\section*{Why does the self-consistent scheme lose all stiffness at half porosity, and what does it give for rigid spheres?}

\textbf{Question.} I am modelling a soft lead matrix filled with stiff oxide spheres, and the same matrix with spherical pores. For the pores, the symmetric self-consistent scheme of Hill and Budiansky is quoted as giving moduli that vanish at porosity $\phi=1/2$, with $K/K_0=G/G_0=1-2\phi$ if the solid has Poisson ratio $1/5$, and $G/G_0=3(1-2\phi)/(3-\phi)$ if it is incompressible. For rigid spheres at volume fraction $f$ in an incompressible matrix the quoted result is $G=G_0/(1-5f/2)$. How do these follow from one set of premises, without taking the strain inside a sphere from a table? And what shear modulus do I get for lead with a fifth of its volume in spheres?

\bigskip
\textbf{Answer.} All four results come from two equations, one for the bulk modulus and one for the shear modulus. I first find the strain of one sphere in an infinite medium, then impose self-consistency, then take the limits.

\subsection*{Premises}

\begin{enumerate}
\item The phases are isotropic and linearly elastic, with bulk moduli $K_i$, shear moduli $G_i$ and volume fractions $c_i$, where $\sum_i c_i=1$. Solid phases are perfectly bonded. The composite is isotropic, with effective moduli $K>0$ and $G>0$.
\item The mean strain in phase $i$ equals the strain of a single sphere of that phase in an infinite medium with the \emph{effective} moduli $K,G$, whose remote strain is the mean strain of the composite. Every phase is treated this way, which makes the scheme symmetric.
\item The volume average of the strain is the mean strain of the composite. The strain of a pore is defined by the displacement of its surface.
\end{enumerate}

By linearity, dilatation and shear can be treated separately. Lengths are in units of the sphere radius, $\mathbf{x}$ is the position from the centre, and $r=|\mathbf{x}|$.

\subsection*{Step 1: one sphere under dilatation}

Let the remote displacement be $e\,\mathbf{x}$. Try $\mathbf{u}=s\,e\,\mathbf{x}$ inside and $\mathbf{u}=e\,\mathbf{x}+B\,\mathbf{x}/r^3$ outside. The added field is a gradient of a harmonic function and has zero divergence, so it satisfies equilibrium. Its radial stress at $r=1$ is $-4GB$. Continuity of displacement and of radial stress requires
\begin{equation}
se=e+B,\qquad K_i\,se=K\,e-\tfrac43GB .
\end{equation}
Eliminating $B$ gives
\begin{equation}
s_i^{K}=\frac{K+H}{K_i+H},\qquad H=\frac{4G}{3}. \label{sK}
\end{equation}

\subsection*{Step 2: one sphere under shear}

Let the remote displacement be $\mathbf{v}=\mathbf{E}\mathbf{x}$, with $\mathbf{E}$ symmetric and traceless, and let $q=\mathbf{x}\cdot\mathbf{E}\mathbf{x}$. Equilibrium in the medium reads
\begin{equation}
\left(K+\tfrac13G\right)\nabla(\nabla\cdot\mathbf{u})+G\nabla^2\mathbf{u}=0. \label{navier}
\end{equation}
Two decaying solutions are needed.

\emph{First field.} The function $\psi=q/r^5$ is harmonic, since $\nabla^2\psi=(20-20)\,q/r^7=0$. Hence
\begin{equation}
\nabla\psi=\frac{2\mathbf{v}}{r^5}-\frac{5q\,\mathbf{x}}{r^7}
\end{equation}
has zero divergence and zero Laplacian, and satisfies \eqref{navier}.

\emph{Second field.} Take
\begin{equation}
\mathbf{w}=\frac{2G\,\mathbf{v}}{r^3}+3\left(K+\tfrac13G\right)\frac{q\,\mathbf{x}}{r^5}.
\end{equation}
The second term has zero divergence and the first gives $\nabla\cdot\mathbf{w}=-6G\psi$. The components of $\mathbf{v}/r^3$ are harmonic, while $\nabla^2(\psi\mathbf{x})=2\nabla\psi$. The left side of \eqref{navier} is therefore
\begin{equation}
\left[-6G\left(K+\tfrac13G\right)+6G\left(K+\tfrac13G\right)\right]\nabla\psi=0 .
\end{equation}

So I try $\mathbf{u}=s\mathbf{v}$ inside and $\mathbf{u}=\mathbf{v}+\alpha\nabla\psi+\beta\mathbf{w}$ outside. The traction $\mathbf{t}$ on a sphere of radius $r$ obeys
\begin{equation}
r\,\mathbf{t}=\left(K-\tfrac23G\right)\mathbf{x}\,\nabla\cdot\mathbf{u}
+G\left[\nabla(\mathbf{x}\cdot\mathbf{u})-\mathbf{u}+(\mathbf{x}\cdot\nabla)\mathbf{u}\right],
\end{equation}
because the bracket is twice the strain tensor applied to $\mathbf{x}$. At $r=1$ the three exterior fields give
\begin{align}
\mathbf{v}:&\quad 2G\,\mathbf{v},\\
\nabla\psi:&\quad -8G\,\nabla\psi=G\left(-16\,\mathbf{v}+40\,q\,\mathbf{x}\right),\\
\mathbf{w}:&\quad 6G\left[K\,\mathbf{v}-4\left(K+\tfrac13G\right)q\,\mathbf{x}\right].
\end{align}
For the second line, $\mathbf{x}\cdot\nabla\psi=-3\psi$ and $\nabla\psi$ is homogeneous of degree $-4$, so the bracket is $(-3-1-4)\nabla\psi$. For the third, $\mathbf{x}\cdot\mathbf{w}=3(K+G)q/r^3$ and $\mathbf{w}$ has degree $-2$.

Now match at $r=1$. The terms in $q\,\mathbf{x}$ give the same condition from displacement and from traction,
\begin{equation}
5\alpha=3\left(K+\tfrac13G\right)\beta .
\end{equation}
The terms in $\mathbf{v}$ give
\begin{equation}
s=1+2\alpha+2G\beta,\qquad G_i s=G\left(1-8\alpha+3\beta K\right).
\end{equation}
Inserting $\alpha$,
\begin{equation}
s=1+\tfrac65(K+2G)\beta,\qquad G_i s=G-\tfrac95G\left(K+\tfrac89G\right)\beta .
\end{equation}
Eliminating $\beta$ gives $G_is=G-F(s-1)$, or
\begin{equation}
s_i^{G}=\frac{G+F}{G_i+F},\qquad F=\frac{3G\left(K+\tfrac89G\right)}{2(K+2G)}. \label{sG}
\end{equation}
All interface conditions are met with a uniform strain inside the sphere. Setting $K_i=G_i=0$ leaves a traction-free surface, so \eqref{sK} and \eqref{sG} also give the strain of a pore.

\subsection*{Step 3: self-consistency}

Premise 3 requires $\sum_i c_i s_i=1$ for each type of strain. Hence
\begin{equation}
\frac{1}{K+H}=\sum_i\frac{c_i}{K_i+H},\qquad
\frac{1}{G+F}=\sum_i\frac{c_i}{G_i+F}. \label{sc}
\end{equation}
The mean stress then agrees as well. For dilatation,
\begin{equation}
\sum_i c_iK_is_i^K=\sum_i c_i(K_i+H)s_i^K-H\sum_i c_is_i^K=(K+H)-H=K,
\end{equation}
and the same steps with $G$ and $F$ give $\sum_i c_iG_is_i^G=G$.

\subsection*{Step 4: pores}

Let the solid have finite moduli $K_0,G_0>0$ and volume fraction $1-\phi$. The first equation in \eqref{sc} is
\begin{equation}
\frac{1}{K+H}=\frac{1-\phi}{K_0+H}+\frac{\phi}{H}.
\end{equation}
Multiplying by $(K+H)(K_0+H)$ and collecting terms gives $K_0=K+\phi K_0(1+K/H)$. The shear equation has the same form. With $k=K/G$ the two results are
\begin{equation}
\frac{K}{K_0}=1-\phi-\frac{3\phi k}{4}\equiv A(k),\qquad
\frac{G}{G_0}=1-\phi-\phi\,m(k)\equiv B(k), \label{AB}
\end{equation}
where
\begin{equation}
m(k)=\frac{G}{F}=\frac{6(k+2)}{9k+8}=\frac23+\frac{20}{3(9k+8)} .
\end{equation}
Thus $m$ decreases with $k$, and $m(4/3)=1$. Dividing the two equations in \eqref{AB} leaves one condition for $k$, with $k_0=K_0/G_0$:
\begin{equation}
k_0A(k)=k\,B(k). \label{keq}
\end{equation}

\textbf{Below half porosity there is one solution with positive moduli.} Let $0<\phi<1/2$. $A$ decreases and reaches zero at
\begin{equation}
k_+=\frac{4(1-\phi)}{3\phi}>\frac43 .
\end{equation}
$B$ increases, and $B(4/3)=1-2\phi>0$. Let $k_-$ be the zero of $B$, or $0$ if $B$ is positive for all $k>0$; then $k_-<4/3$. Between $k_-$ and $k_+$ the difference $k_0A-kB$ decreases strictly from a positive to a negative value, so it vanishes once. Both moduli are positive there.

\textbf{The moduli vanish at one half.} As $\phi\to1/2$ from below, $k_+\to4/3$. The zero of $B$ lies where $m=(1-\phi)/\phi\to1$, so $k_-\to4/3$ too. The solution is squeezed to $k=4/3$, and \eqref{AB} gives
\begin{equation}
K\to0,\qquad G\to0\qquad(\phi\to1/2)
\end{equation}
for every finite positive $K_0$ and $G_0$. For $\phi\ge1/2$, $A>0$ requires $k<k_+\le4/3$. Then $m>1$ and $B<1-2\phi\le0$, so no solution has both moduli positive.

\textbf{Poisson ratio $1/5$.} From $\nu_0=(3k_0-2)/(6k_0+2)$, the value $1/5$ means $k_0=4/3$. Then $k=4/3$ solves \eqref{keq}, since $A(4/3)=B(4/3)=1-2\phi$. By the uniqueness just shown,
\begin{equation}
\frac{K}{K_0}=\frac{G}{G_0}=1-2\phi .
\end{equation}

\textbf{Incompressible solid.} Let $k_0\to\infty$ at fixed $0<\phi<1/2$. The right side of \eqref{keq} stays bounded because $k<k_+$, so $A\to0$ and $k\to k_+$. Substitution gives
\begin{equation}
m(k_+)=\frac{2+\phi}{3-\phi},
\end{equation}
and therefore
\begin{equation}
\frac{G}{G_0}=\frac{(1-\phi)(3-\phi)-\phi(2+\phi)}{3-\phi}=\frac{3(1-2\phi)}{3-\phi}.
\end{equation}

\subsection*{Step 5: rigid spheres}

Let the spheres have volume fraction $f<2/5$ and let their moduli go to infinity. Their strain goes to zero, so the matrix carries the whole mean strain:
\begin{equation}
(1-f)\frac{K+H}{K_0+H}=1,\qquad (1-f)\frac{G+F}{G_0+F}=1 .
\end{equation}
Solving for $K$ and for $G_0/G$,
\begin{equation}
K=\frac{K_0+fH}{1-f},\qquad \frac{G_0}{G}=1-f-\frac{f}{m(k)},\qquad
\frac{1}{m(k)}=\frac32-\frac{5}{3(k+2)} . \label{rigid}
\end{equation}
Dividing the first relation by $G$ leaves one equation for $k$:
\begin{equation}
(1-f)\,k=k_0\left[1-f-\frac{f}{m(k)}\right]+\frac{4f}{3}. \label{krigid}
\end{equation}
The left side rises from zero without bound. The right side decreases from a positive value, so there is one root. Since $1/m<3/2$, that root obeys
\begin{equation}
G<\frac{G_0}{1-5f/2}. \label{bound}
\end{equation}
Now let $K_0\to\infty$ at fixed $G_0$. By \eqref{bound} $G$ stays bounded, while $K$ grows without limit by \eqref{rigid}. Hence $k\to\infty$, $1/m\to3/2$, and
\begin{equation}
G=\frac{G_0}{1-5f/2}. \label{final}
\end{equation}
This diverges as $f\to2/5$.

\subsection*{Oxide spheres in lead}

Take $f=0.2$. For fcc lead at room temperature, the values compiled by D. N. Blaschke are $C_{11}=49.66$ GPa, $C_{12}=42.31$ GPa and $C_{44}=14.98$ GPa. I model the matrix as a polycrystal of randomly oriented grains much smaller than the spheres. Its bulk modulus is
\begin{equation}
K_0=\frac{C_{11}+2C_{12}}{3}=44.8\ \text{GPa}.
\end{equation}
The Voigt and Reuss shear moduli of a cubic polycrystal are
\begin{align}
G_V&=\frac{C_{11}-C_{12}+3C_{44}}{5}=10.5\ \text{GPa},\\
G_R&=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}=6.72\ \text{GPa}.
\end{align}
As the model's matrix value I use their mean, $G_0=8.59$ GPa, so $k_0=5.21$.

\begin{itemize}
\item \textbf{Rigid spheres, matrix treated as incompressible.} Equation \eqref{final} gives $G/G_0=2.00$, or $G=17.2$ GPa.
\item \textbf{Rigid spheres, matrix with the bulk modulus above.} Equation \eqref{krigid} has the root $k=3.96$, and \eqref{rigid} gives $G/G_0=1.80$, or $G=15.4$ GPa.
\item \textbf{Elastic spheres in the same matrix.} For a model oxide with assumed moduli $K_1=200$ GPa and $G_1=120$ GPa, the pair \eqref{sc} has a root at $G/G_0=1.57$, or $G=13.5$ GPa.
\end{itemize}

For this model composite, the closed formula \eqref{final} therefore overestimates the self-consistent shear modulus by 27 percent. Allowing for the compressibility of the matrix lowers the result, and allowing for the finite stiffness of the spheres lowers it again.

The closed formula \eqref{final} is compared here with the self-consistent results for rigid and for elastic spheres in the compressible lead matrix, as functions of $f$. The matrix moduli are held at $K_0=44.8$ GPa and $G_0=8.59$ GPa, and those of the elastic spheres at $K_1=200$ GPa and $G_1=120$ GPa. All three curves start from $G=G_0$ and separate as $f$ grows, with the closed formula highest and the elastic spheres lowest; the vertical line marks the fraction $f=0.2$ used above.

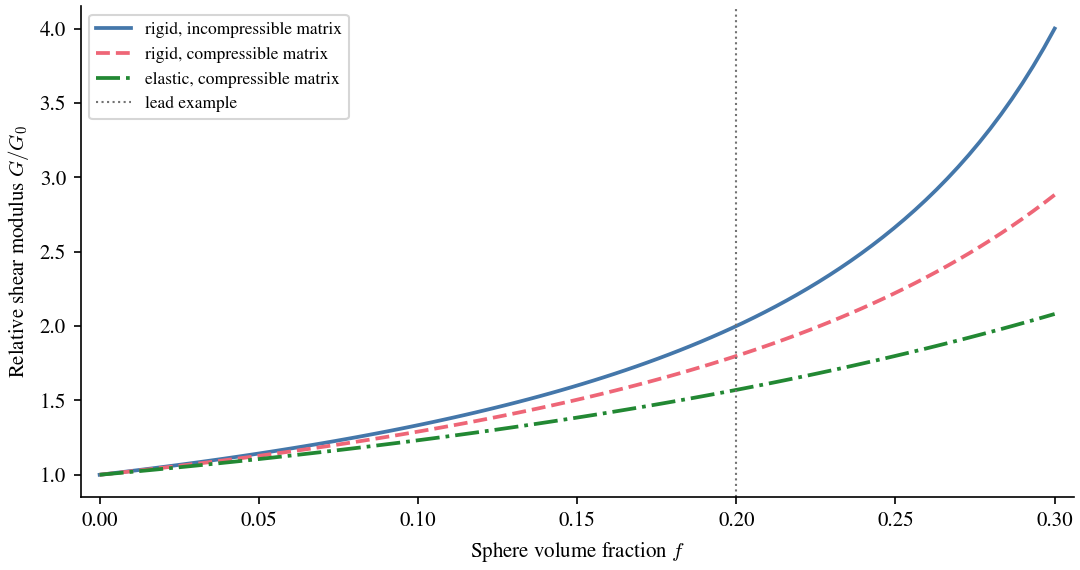

